\subsection*{The ideal limit}

Angle-resolved photoemission encodes the concentration $c(z)$ at depth $z$ below a flat surface. For straight electron paths and a single attenuation length $\lambda$, the normalised intensity at angle $\theta$ from the normal is
\begin{equation}
I(s)=\int_0^\infty c(z)\,e^{-sz}\,dz,\qquad s=\frac{1}{\lambda\cos\theta}.
\end{equation}
Assume noise that is white in $s$ and equal expected profile amplitudes in all singular modes of this map. With $Q$ the amplitude signal-to-noise ratio of the strongest mode, a mode of singular value $\sigma$ counts as recoverable if $Q\sigma/\sigma_{\max}\ge1$. We measure resolution by the depth ratio of neighbouring nodes of the finest recoverable mode.

Powers of depth, with real log-depth frequency $w$, transform as
\begin{equation}
\int_0^\infty z^{-1/2+iw}e^{-sz}\,dz=\Gamma(\tfrac12+iw)\,s^{-1/2-iw}.
\end{equation}
By the Mellin--Plancherel theorem these powers form complete orthogonal systems on the half-line, so $\sigma(w)=|\Gamma(\tfrac12+iw)|=\sqrt{\pi/\cosh\pi w}$. The cutoff $w_c$ and the node ratio $r$ of $z^{-1/2}\cos(w_c\ln z)$ follow:
\begin{equation}
w_c=\frac{\operatorname{arccosh}Q^2}{\pi},\qquad r=e^{\pi/w_c}.
\end{equation}

\subsection*{Dropping the full half-line}

The orthogonality of the functions $s^{-1/2-iw}$ assumes data at all $s>0$. Angles from zero to $\theta_m$ supply just the window $1/\lambda\le s\le1/(\lambda\cos\theta_m)$, so the modes must be rebuilt.

Let $s_0=1/(\lambda\sqrt{\cos\theta_m})$ be the window's geometric centre. Expand $c=\sum_n c_n\phi_n$ in the orthonormal Laguerre functions $\phi_n=\sqrt{2s_0}\,e^{-s_0z}L_n(2s_0z)$. Each transforms into $\sqrt{2s_0}\,(s-s_0)^n/(s+s_0)^{n+1}$, giving
\begin{equation}
I=\sqrt{\frac{du}{ds}}\,\sum_{n=0}^\infty c_nu^n,\qquad u=\frac{s-s_0}{s+s_0}.
\end{equation}
The window becomes $|u|\le a$, with $a=(1-\sqrt{\cos\theta_m})/(1+\sqrt{\cos\theta_m})$, and
\begin{equation}
\int I^2\,ds=\sum_{m,n}c_mG_{mn}c_n,\qquad G_{mn}=\int_{-a}^{a}u^{m+n}\,du.
\end{equation}
The squared singular values are the eigenvalues of $G$.

Write $u^m=\sum_{n\le m}U_{nm}p_n(u)$, where $p_n$ are the monic Legendre polynomials on $[-a,a]$. Then $G=U^{T}D^2U$, with the diagonal matrix $D$ holding their norms. Scaling and parity make $U$ the identity plus terms of order $a^2$ and higher. To leading order in $a$, the modes are therefore the $\phi_n$, and the singular values are the Legendre norms:
\begin{equation}
\sigma_n\simeq\frac{(2a)^{n+1/2}}{\binom{2n}{n}\sqrt{2n+1}},\qquad
\frac{\sigma_n}{\sigma_0}\simeq\frac{(2a)^n}{\binom{2n}{n}\sqrt{2n+1}}.
\end{equation}
A finite set of recoverable modes replaces the band $|w|\le w_c$. Ratios of neighbouring zeros of the last recoverable $L_n$ replace the depth-independent $r$.

\subsection*{Size for LaAlO$_3$ on SrTiO$_3$}

Let $c$ describe lanthanum across an intermixed interface, measured at $Q=1000$. The ideal result is $w_c=4.62$ and $r=1.97$.

For a model measurement, assume $\theta_m=70^\circ$, $\lambda=2$~nm in both oxides, and an interface depth of 2~nm. Then $a=0.262$, and $Q\sigma_n/\sigma_0$ is 2.72 for $n=3$ but 0.359 for $n=4$. Four modes, $n=0$ to $3$, are recoverable.

The zeros of $L_3$ give node ratios of 5.52 and 2.74. Diagonalising $G$ with 12 Laguerre functions refines these to 5.64 and 2.86, with nodes at depths of 0.228, 1.28 and 3.68~nm. Even the smaller ratio exceeds the ideal one by 45\%.

The interface lies between the two deeper nodes. With the room-temperature SrTiO$_3$ lattice constant of 3.905~\AA{} (compiled value, Zhang 2017), their separation is 6.1 unit cells. An ideal node interval centred on the interface in $\ln z$ spans 3.6 cells. In this model the node interval containing the interface is thus wider than the ideal one centred on the interface by a factor of 1.7.

The lobe containing the interface is visibly broader for the finite window, where it runs from 1.28 to 3.68 nm, than in the ideal limit, whose nodes repeat at the constant ratio $r=1.97$. The curves are the finest recoverable modes at $Q=1000$: the $n=3$ mode of $G$ for $\theta_m=70^\circ$ and $\lambda=2$ nm, and the ideal mode at $w_c$ with a node interval centred on the interface in $\ln z$. Both are scaled to one at the interface depth of 2 nm.

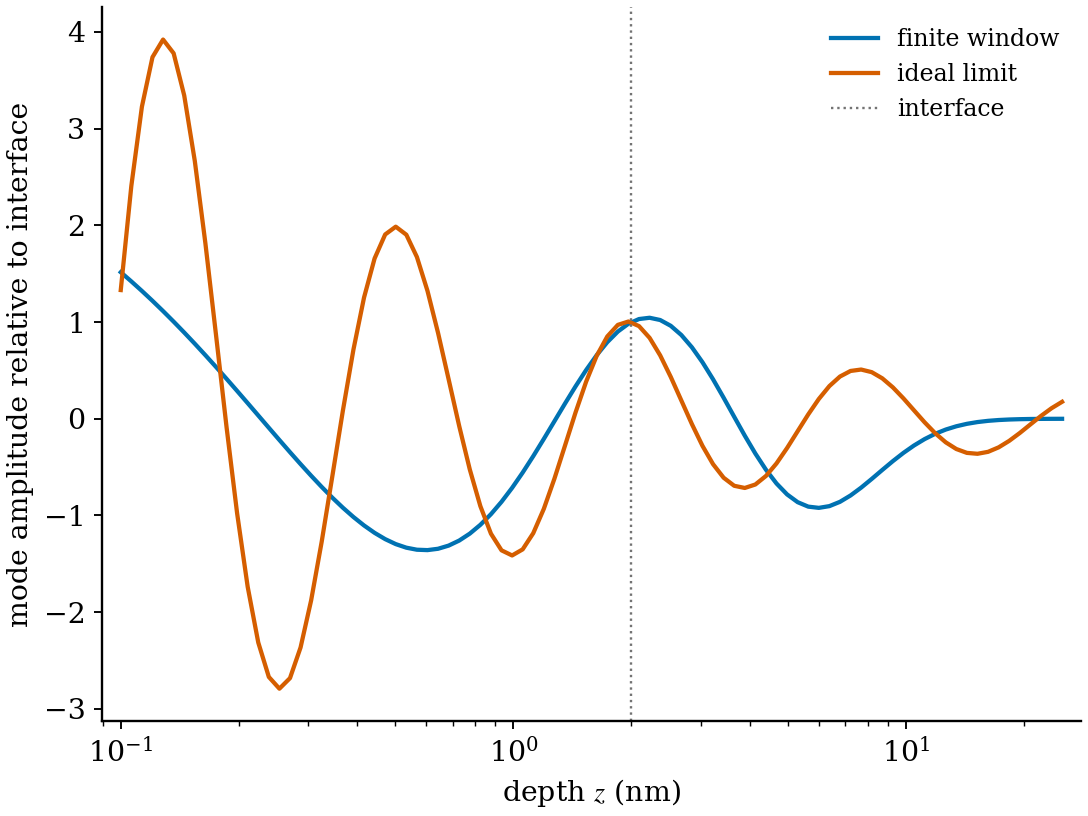

